# Self-broadening of inversion lines: the Anderson–Tsao–Curnutte cross section

## Problem

A pure gas of model symmetric tops with inversion doubling, patterned on NH₃, is held at $T$ = 300 K and $p$ = 10 Pa. The molecular mass is $m_0$ = 17 amu. The following parameters are assumed, so all numerical results belong to the model.

| Assumed parameter | Value |
|---|---|
| dipole moment $\mu$ along the figure axis | 1.5 D |
| rotational constant $B$ | 300 GHz |
| rotational constant $C$ | 200 GHz |
| inversion splitting $\nu_0$ | 24 GHz |

**Levels.** A level $(J,K,s)$ has $2J+1$ orientations $M$ and the energy

$$E=E_{\rm rot}+\tfrac12 s\,h\nu_0,\qquad E_{\rm rot}=h\left[BJ(J+1)+(C-B)K^2\right],$$

with $-J\le K\le J$ and $s=\pm1$. The dipole reverses under inversion. Its selection rules are $\Delta K=0$, $\Delta J=0,\pm1$ and $s\to-s$. The inversion line $(J,K)$, labelled with $K\ge1$, joins the levels $s=-1$ and $s=+1$.

**Populations.** Summed over $s$, and with $\nu_0$ left out of the Boltzmann factor,

$$\rho(J,K)=\frac{g_K\,(2J+1)}{Z}\,e^{-E_{\rm rot}/k_BT}.$$

Here $Z$ normalises the sum to 1. The assumed nuclear-spin weight is $g_K=2$ for $K$ divisible by 3, zero included, and $g_K=1$ otherwise.

**Premises.**

1. The gas is ideal. Collisions are binary, independent, and short compared with the time between them (impact approximation).
2. Each line is treated as isolated: transfer of coherence to other lines is dropped. The perturber, index 2, is a distinguishable, unpolarised partner with thermal populations.
3. The relative motion is a classical straight path with impact parameter $b$ and the mean relative speed $v$.
4. The molecules interact as point dipoles.
5. The interruption function $S(b)$ is taken in second order, $S_2(b)$, outside the radius $b_0$ defined by $S_2(b_0)=1$. Inside $b_0$ it is set to 1 (Anderson's cutoff).
6. In parts (c) and (d), collision channels that conserve the total rotational energy count as resonant, their inversion energy being set to zero. All other channels are dropped.

**Tasks.**

- (a) Express the half width at half maximum $\gamma$ through $S_2(b)$.
- (b) Derive $S_2(b)$ for the dipole–dipole interaction.
- (c) Find the cross section for $S_2=(b_0/b)^m$, and find $m$ for resonant dipole–dipole, dipole–quadrupole and quadrupole–quadrupole collisions.
- (d) Compute $\gamma$ for all inversion lines with $J\le6$.
- (e) Test premise 6 on two collision pairs, $(3,3)$ with $(3,3)$ and $(3,1)$ with $(3,1)$, taking the perturber in its lower inversion level.

SI units are used. The width $\gamma$ is an ordinary frequency.

## Solution

### (a) Width and interruption function

Let $\Pi_-$ and $\Pi_+$ project on the lower and upper level of the line. The line is carried by the operators

$$d_q=\Pi_-\,\mu_{1q}\,\Pi_+,\qquad q=x,y,z,$$

where $\boldsymbol\mu_1$ is the dipole of the absorber. A collision with evolution operator $U$, in the interaction picture, turns $d_q$ into $U^\dagger d_qU$. By premise 2 we keep the projection of the result on $d_q$. The fraction lost defines the interruption function:

$$S(b)=1-\frac{\sum_q{\rm Tr}\,[d_q^\dagger\,U^\dagger d_q\,U]}{\sum_q{\rm Tr}\,[d_q^\dagger d_q]}.$$

The trace runs over the absorber's states and over the orientations of one initial perturber level. The sums over $q$ and over orientations make $S$ independent of how the collision plane lies in space.

At number density $n$, collisions with perturbers of population $\rho_2$ occur in the ring $db$ at the rate $nv\rho_2\,2\pi b\,db$. They are independent, so the dipole correlation function decays exponentially. The imaginary part of $S$ shifts the line centre $\omega_c$. The real part gives the decay rate

$$\Gamma=nv\sum_2\rho_2\,\sigma_2,\qquad \sigma_2=\int_0^\infty2\pi b\;{\rm Re}\,S(b)\,db .$$

The profile is the Fourier transform of the correlation function:

$${\rm Re}\int_0^\infty e^{i(\omega-\omega_c)t-\Gamma t}\,dt=\frac{\Gamma}{(\omega-\omega_c)^2+\Gamma^2}.$$

This is a Lorentzian of half width $\Gamma$ in angular frequency, so $\gamma=\Gamma/2\pi$. With premise 5,

$$\gamma=\frac{nv}{2\pi}\sum_2\rho_2\,\sigma_2,\qquad \sigma_2=\pi b_0^2+\int_{b_0}^\infty2\pi b\,S_2(b)\,db. \tag{1}$$

Each perturber level has its own $b_0$. The half width in wavenumbers is $\tilde\gamma=\gamma/c$, with the prefactor $nv/2\pi c$.

**Second order.** Write $U=\exp(-iP-iQ-\dots)$ (Magnus expansion). Here

$$P=\frac1\hbar\int_{-\infty}^{\infty}V(t)\,dt$$

is of first order in the interaction $V$, and $Q$ is of second order. Both are Hermitian. Through second order,

$$U^\dagger d_qU=d_q+i[P+Q,d_q]-\tfrac12\left(P^2d_q+d_qP^2\right)+Pd_qP .$$

The three corrections enter the trace as follows.

- The commutator gives $i$ times a real number. It does not contribute to the width.
- The term $Pd_qP$ gives a trace containing $\Pi_-P\,\Pi_-$. This block vanishes, because $V$ is linear in $\boldsymbol\mu_1$ and $\boldsymbol\mu_1$ changes $s$.
- The terms in $P^2$ contain $\sum_qd_qd_q^\dagger$ and $\sum_qd_q^\dagger d_q$. These are scalars under rotation, hence proportional to $\Pi_-$ and $\Pi_+$.

The real part of $S$ in second order is therefore

$$S_2(b)=\tfrac12\left(\langle P^2\rangle_-+\langle P^2\rangle_+\right). \tag{2}$$

The brackets average over $M$ and $M_2$, with the absorber in the level indicated. Inserting a complete set of final states shows that $\langle P^2\rangle_\pm$ is the lowest-order probability of leaving that level. So $S_2$ is the mean of the two transition probabilities.

### (b) Dipole–dipole collisions

**Path integral.** With $\mathbf R=(b,0,vt)$ and $\hat{\mathbf R}=\mathbf R/R$,

$$V=\frac{1}{4\pi\varepsilon_0R^3}\sum_{\alpha\beta}\mu_{1\alpha}\,\mu_{2\beta}\left(\delta_{\alpha\beta}-3\hat R_\alpha\hat R_\beta\right).$$

A channel takes $J\to J'=J+\Delta$ and $J_2\to J_2'=J_2+\Delta_2$, and reverses both $s$ and $s_2$. Its matrix element carries the factor $e^{i\omega t}$, where $\hbar\omega$ is the change of internal energy:

$$\frac{\omega}{2\pi}=2BN-(s+s_2)\,\nu_0, \tag{3}$$

$$N=\tfrac12\left[J'(J'+1)-J(J+1)+J_2'(J_2'+1)-J_2(J_2+1)\right].$$

The number $N$ is an integer. The constant $C$ drops out because neither $K$ nor $K_2$ changes.

Put $u=vt/b$ and $\kappa=|\omega|b/v$. For $\omega\ge0$ the matrix element of $P$ is that of

$$\frac{2}{4\pi\varepsilon_0\hbar vb^2}\sum_{\alpha\beta}t_{\alpha\beta}\,\mu_{1\alpha}\,\mu_{2\beta},\qquad t_{\alpha\beta}=\frac12\int_{-\infty}^\infty\frac{\delta_{\alpha\beta}-3\hat R_\alpha\hat R_\beta}{(1+u^2)^{3/2}}\,e^{i\kappa u}\,du .$$

For $\omega<0$ the tensor $t_{\alpha\beta}$ is replaced by its complex conjugate, which leaves the moduli unchanged.

Basset's integral gives, with the modified Bessel functions $\mathcal K_r(\kappa)$,

$$\int_0^\infty\frac{\cos\kappa u\,du}{(1+u^2)^{3/2}}=\kappa\,\mathcal K_1,\qquad\int_0^\infty\frac{\cos\kappa u\,du}{(1+u^2)^{5/2}}=\frac{\kappa^2}{3}\,\mathcal K_2 .$$

These yield $t_{xx}$ and $t_{yy}$ directly. The element $t_{zz}$ follows from the vanishing trace, and $t_{xz}$ from an integration by parts. With the recurrence $\mathcal K_2=\mathcal K_0+2\mathcal K_1/\kappa$,

$$t_{xx}=-\tfrac12\kappa^2(\mathcal K_2+\mathcal K_0),\qquad t_{yy}=\tfrac12\kappa^2(\mathcal K_2-\mathcal K_0),$$

$$t_{zz}=\kappa^2\mathcal K_0,\qquad t_{xz}=t_{zx}=-i\kappa^2\mathcal K_1 .$$

The other elements vanish. Hence

$$\sum_{\alpha\beta}|t_{\alpha\beta}|^2=2f(\kappa),\qquad f(\kappa)=\frac{\kappa^4}{4}\left(\mathcal K_2^2+4\mathcal K_1^2+3\mathcal K_0^2\right). \tag{4}$$

At resonance $t={\rm diag}(-1,1,0)$ and $f(0)=1$. At large $\kappa$ the function $f$ falls off as $e^{-2\kappa}$ times a power of $\kappa$.

**Orientation average.** By the Wigner–Eckart theorem, for either molecule,

$$\frac1{2J+1}\sum_{MM'}\langle JM|\mu_\alpha|J'M'\rangle\langle J'M'|\mu_\beta|JM\rangle=\tfrac13\,\delta_{\alpha\beta}\,\mu^2D_\Delta(J,K).$$

The weight $D_\Delta$ is the squared Clebsch–Gordan coefficient $\langle JK,10|J'K\rangle^2$:

$$D_0=\frac{K^2}{J(J+1)},\qquad D_+=\frac{(J+1)^2-K^2}{(J+1)(2J+1)},\qquad D_-=\frac{J^2-K^2}{J(2J+1)}. \tag{5}$$

The three weights add up to 1. For $J=0$, $D_+=1$ and $D_0=D_-=0$.

**Result.** Define a length $L$ by

$$L^2=\frac{\mu^2}{4\pi\varepsilon_0\hbar v}.$$

One channel contributes to $\langle P^2\rangle$ the product of $4(L/b)^4$ from the squared prefactor, $2f$ from the tensor, and $D_\Delta D_{\Delta_2}/9$ from the two averages. Equation (2) then gives

$$S_2(b)=\frac49\left(\frac Lb\right)^4\sum_{s=\pm1}\;\sum_{\Delta,\Delta_2}D_\Delta(J,K)\,D_{\Delta_2}(J_2,K_2)\,f(\kappa). \tag{6}$$

Each $\mathcal K_r$ decreases with $\kappa$, so $f/\kappa^4$ decreases too. Thus $S_2$ falls monotonically from infinity to zero, and $S_2(b_0)=1$ has a single root.

### (c) Resonant cross section

Keep the channels that premise 6 counts as resonant, and call the sum of their weights $W=\sum D_\Delta D_{\Delta_2}$. With their inversion energy set to zero, they have $\omega=0$ and $f=1$ for both values of $s$, which therefore contribute equally to (6):

$$S_2=\left(\frac{b_0}{b}\right)^4,\qquad b_0^4=\frac89\,L^4\,W=\frac89\left(\frac{\mu^2}{4\pi\varepsilon_0\hbar v}\right)^2W. \tag{7}$$

For partners with different dipole moments, $\mu^2$ is replaced by their product $\mu_1\mu_2$.

Multipoles of orders $l_1$ and $l_2$ interact as $R^{-(l_1+l_2+1)}$ times a function of direction. At resonance the substitution $t=bu/v$ removes all $b$ and $v$ from the integral over the path, leaving $P\propto v^{-1}b^{-(l_1+l_2)}$. Since $S_2$ is quadratic in $P$,

$$S_2=\left(\frac{b_0}{b}\right)^m,\qquad m=2(l_1+l_2),\qquad b_0^m\propto v^{-2}.$$

For $m>2$ the integral in (1) converges:

$$\sigma=\pi b_0^2+2\pi b_0^m\int_{b_0}^\infty b^{1-m}\,db=\pi b_0^2+\frac{2\pi b_0^2}{m-2},$$

$$\boxed{\;\sigma=\pi b_0^2\,\frac{m}{m-2}\;} \tag{8}$$

Collisions outside $b_0$ supply the fraction $2/m$ of $\sigma$. The rate coefficient scales as $v\sigma\propto v^{1-4/m}$.

| Interaction | $m$ | $\sigma/\pi b_0^2$ | Share from $b>b_0$ | $v\sigma$ varies as |
|---|---|---|---|---|
| dipole–dipole | 4 | 2 | 1/2 | $v^0$ |
| dipole–quadrupole | 6 | 3/2 | 1/3 | $v^{1/3}$ |
| quadrupole–quadrupole | 8 | 4/3 | 1/4 | $v^{1/2}$ |

For dipoles, (7) and (8) combine to

$$\sigma=2\pi b_0^2=\frac{4\sqrt2\,\pi}{3}\,L^2\sqrt W. \tag{9}$$

### (d) Widths against $J$ and $K$

**Resonant channels.** Premise 6 selects $N=0$ in (3). A step $J\to J+1$ adds $J+1$ to $N$, and a step $J\to J-1$ adds $-J$. Three cases give $N=0$:

- Both molecules invert with $\Delta=\Delta_2=0$.
- The absorber goes up and the perturber down, with $J_2=J+1$.
- The absorber goes down and the perturber up, with $J_2=J-1$.

In the last two cases the molecules exchange their values of $J$. The total weight is

$$\begin{aligned}W={}&D_0(J,K)\,D_0(J_2,K_2)\\&+\delta_{J_2,J+1}\,D_+(J,K)\,D_-(J_2,K_2)\\&+\delta_{J_2,J-1}\,D_-(J,K)\,D_+(J_2,K_2).\end{aligned} \tag{10}$$

It does not depend on $s_2$, so the populations summed over $s_2$ can be used. Insert (9) in (1):

$$\boxed{\;\gamma(J,K)=\gamma_1\sum_{J_2,K_2}\rho(J_2,K_2)\sqrt W,\qquad\gamma_1=\frac{2\sqrt2}{3}\,\frac{n\mu^2}{4\pi\varepsilon_0\hbar}\;} \tag{11}$$

The speed has cancelled. Averaging over a Maxwell distribution of speeds therefore leaves (11) unchanged. The channels add under the square root, so their contributions to the width are not additive.

**Inversion channel alone.** With the first term of (10) the square root factorises:

$$\gamma^{(0)}(J,K)=\gamma_1A\,\frac{K}{\sqrt{J(J+1)}},\qquad A=\sum_{J_2,K_2}\rho(J_2,K_2)\sqrt{D_0(J_2,K_2)}. \tag{12}$$

The factor $A$ is common to all lines. The exchange terms in (10) are non-negative, so $\gamma\ge\gamma^{(0)}$.

**Scales.** The reduced mass is $m_0/2$.

- Density: $n=p/k_BT$ = 2.41 × 10²¹ m⁻³.
- Mean relative speed: $v=\sqrt{16k_BT/\pi m_0}$ = 864 m/s.
- Dipole moment: $\mu$ = 5.00 × 10⁻³⁰ C m.
- Coupling: $\mu^2/4\pi\varepsilon_0\hbar$ = 2.13 × 10⁻¹⁵ m³/s.
- Length: $L^2$ = (2.13 × 10⁻¹⁵ m³/s)/(864 m/s) = 2.47 nm², so $L$ = 1.57 nm.
- Width scale: $\gamma_1$ = $(2\sqrt2/3)$ × (2.41 × 10²¹ m⁻³) × (2.13 × 10⁻¹⁵ m³/s) = 4.86 MHz.

**Thermal sums.** The Boltzmann factors contain $hB/k_BT$ = 0.0480 and $hC/k_BT$ = 0.0320. Summing over $|K_2|\le20$ and $J_2-|K_2|\le20$ gives $Z$ = 278 and $A$ = 0.530. Hence $\gamma_1A$ = 2.57 MHz.

**The line $(3,3)$.** From (5), $D_0=3/4$, $D_+=1/4$ and $D_-=0$. The inversion channel alone gives

$\sum\rho\sqrt W=A\sqrt3/2$ = 0.459.

Exchange occurs with the perturbers $J_2=4$, for which

$$W=\frac34\cdot\frac{K_2^2}{20}+\frac14\cdot\frac{16-K_2^2}{36}.$$

Including it raises the sum to 0.477. The thermal mean of (9) is then $\bar\sigma$ = 6.97 nm², and (1) gives

$\gamma=nv\bar\sigma/2\pi$ = (2.41 × 10²¹ m⁻³)(864 m/s)(6.97 × 10⁻¹⁸ m²)/2π = 2.31 MHz.

In wavenumbers this is $\tilde\gamma$ = 7.72 × 10⁻⁵ cm⁻¹. The width is proportional to $p$ at fixed $T$, with the coefficient $\gamma/p$ = 231 kHz/Pa.

**All lines.** The entries are $\gamma$ from (11) in MHz, with $\gamma^{(0)}$ from (12) in parentheses.

| $J$ | $K=1$ | $K=2$ | $K=3$ | $K=4$ | $K=5$ | $K=6$ |
|---|---|---|---|---|---|---|
| 1 | 1.90 (1.82) | | | | | |
| 2 | 1.25 (1.05) | 2.19 (2.10) | | | | |
| 3 | 1.08 (0.74) | 1.71 (1.49) | 2.31 (2.23) | | | |
| 4 | 1.01 (0.58) | 1.47 (1.15) | 1.94 (1.73) | 2.37 (2.30) | | |
| 5 | 0.91 (0.47) | 1.29 (0.94) | 1.67 (1.41) | 2.05 (1.88) | 2.40 (2.35) | |
| 6 | 0.79 (0.40) | 1.11 (0.79) | 1.45 (1.19) | 1.78 (1.59) | 2.11 (1.99) | 2.41 (2.38) |

Throughout the table the width rises with $K$ at fixed $J$ and falls with $J$ at fixed $K$. Both trends are those of $\mu K/\sqrt{J(J+1)}$, the part of the dipole that is diagonal in $J$.

How much of each width does this diagonal part explain? The figure shows the widths (11) of all lines with $J\le6$ against $K/\sqrt{J(J+1)}$, at $T$ = 300 K and $p$ = 10 Pa, together with the inversion channel alone, which by (12) is a straight line of slope $\gamma_1A$ = 2.57 MHz. The points with $K=J$, at the right, lie just above it, while those with small $K/J$ lie well above it, the gap being the increase due to exchange.

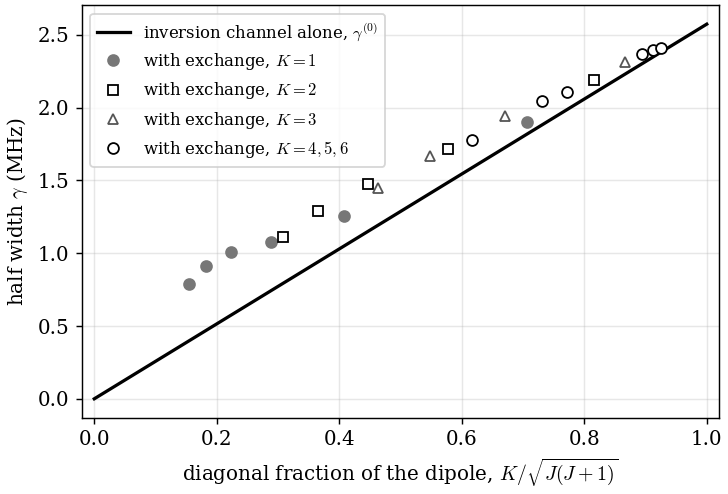

By (5), lowering $K$ moves weight from $D_0$ to $D_\pm$, which favours exchange. Exchange raises the width of $(3,3)$ by 3.9 % and that of $(3,1)$ by 45 %.

### (e) Test of the resonant model

Keep every channel of (6), each with its own $\kappa$. The outer integral in (1) follows from

$$\int_\kappa^\infty x\,\mathcal K_r^2(x)\,dx=\tfrac12\kappa^2\left(\mathcal K_{r-1}\mathcal K_{r+1}-\mathcal K_r^2\right),\qquad\mathcal K_{-1}=\mathcal K_1 .$$

Applied to the three terms of (4), this gives

$$\int_\kappa^\infty\frac{f(x)}{x^3}\,dx=\frac{F(\kappa)}{2\kappa^2},$$

$$F(\kappa)=\frac{\kappa^4}{4}\left(\mathcal K_1\mathcal K_3+4\mathcal K_0\mathcal K_2-\mathcal K_2^2-\mathcal K_1^2-3\mathcal K_0^2\right).$$

With $\kappa_0=|\omega|b_0/v$ for each channel,

$$\sigma=\pi b_0^2\left[1+\frac49\left(\frac{L}{b_0}\right)^4\sum_{s=\pm1}\;\sum_{\Delta,\Delta_2}D_\Delta D_{\Delta_2}\,F(\kappa_0)\right]. \tag{13}$$

Since $F(0)=1$, this reduces to $2\pi b_0^2$ when all retained channels are resonant.

For $J=J_2=3$ and $K=K_2$ the nine combinations $(\Delta,\Delta_2)$ fall into six groups:

| $N$ | 0 | 1 | −3 | 4 | −6 | 8 |
|---|---|---|---|---|---|---|
| weight | $D_0^2$ | $2D_+D_-$ | $2D_0D_-$ | $2D_0D_+$ | $D_-^2$ | $D_+^2$ |

With $s_2=-1$, equation (3) gives $\omega/2\pi=2BN$ for $s=+1$ and $2BN+2\nu_0$ for $s=-1$. The weights $(D_0,D_+,D_-)$ are $(3/4,\,1/4,\,0)$ for $K=3$ and $(1/12,\,15/28,\,8/21)$ for $K=1$. Solve $S_2(b_0)=1$ numerically with (6), then evaluate (13).

| Quantity | $(3,3)$ with $(3,3)$ | $(3,1)$ with $(3,1)$ |
|---|---|---|
| resonant weight $W$ | 9/16 | 1/144 |
| resonant $b_0$ from (7), nm | 1.32 | 0.440 |
| resonant $\sigma$ from (9), nm² | 11.0 | 1.22 |
| $b_0$ with all channels, nm | 1.34 | 0.781 |
| $\sigma$ with all channels, nm² | 11.2 | 2.59 |
| ratio of the cross sections | 1.02 | 2.13 |

**First pair.** Here $D_-=0$ closes the $N=1$ channels. At the resonant cutoff the nearest open group, $N=4$, has $\kappa$ = 23.0 for $s=+1$. The inversion defect $2\nu_0$ has $\kappa$ = 0.461 and $f$ = 1.09. Premise 6 underestimates the cross section (13) by 1.8 %.

For this pair and line, with the resonant $b_0$, the ratios behind premises 1 and 3 are small compared with 1:

- collision duration times decay rate, $2\pi\gamma\,b_0/v$ = 2.2 × 10⁻⁵;
- dipole energy at the cutoff over thermal energy, $\mu^2/(4\pi\varepsilon_0b_0^3k_BT)$ = 0.024.

**Second pair.** The $N=1$ channels have the weight 20/49, against 1/144 for the resonant one. At the smaller resonant cutoff of this pair, the defect $2B$ has $\kappa$ = 1.92 and $f$ = 0.770. These channels therefore dominate $S_2$ at that radius and push $b_0$ outward. Premise 6 underestimates this cross section by a factor of 2.1.

The widths tabulated in (d) are thus those of the resonant model. For a given pair, (9) requires the dropped terms $D_\Delta D_{\Delta_2}f(\kappa)$ to be small compared with $W$ from the cutoff outward, and the retained terms to have $f$ close to 1 near the cutoff. Otherwise the cross section under premises 1 to 5 follows from (6) and (13).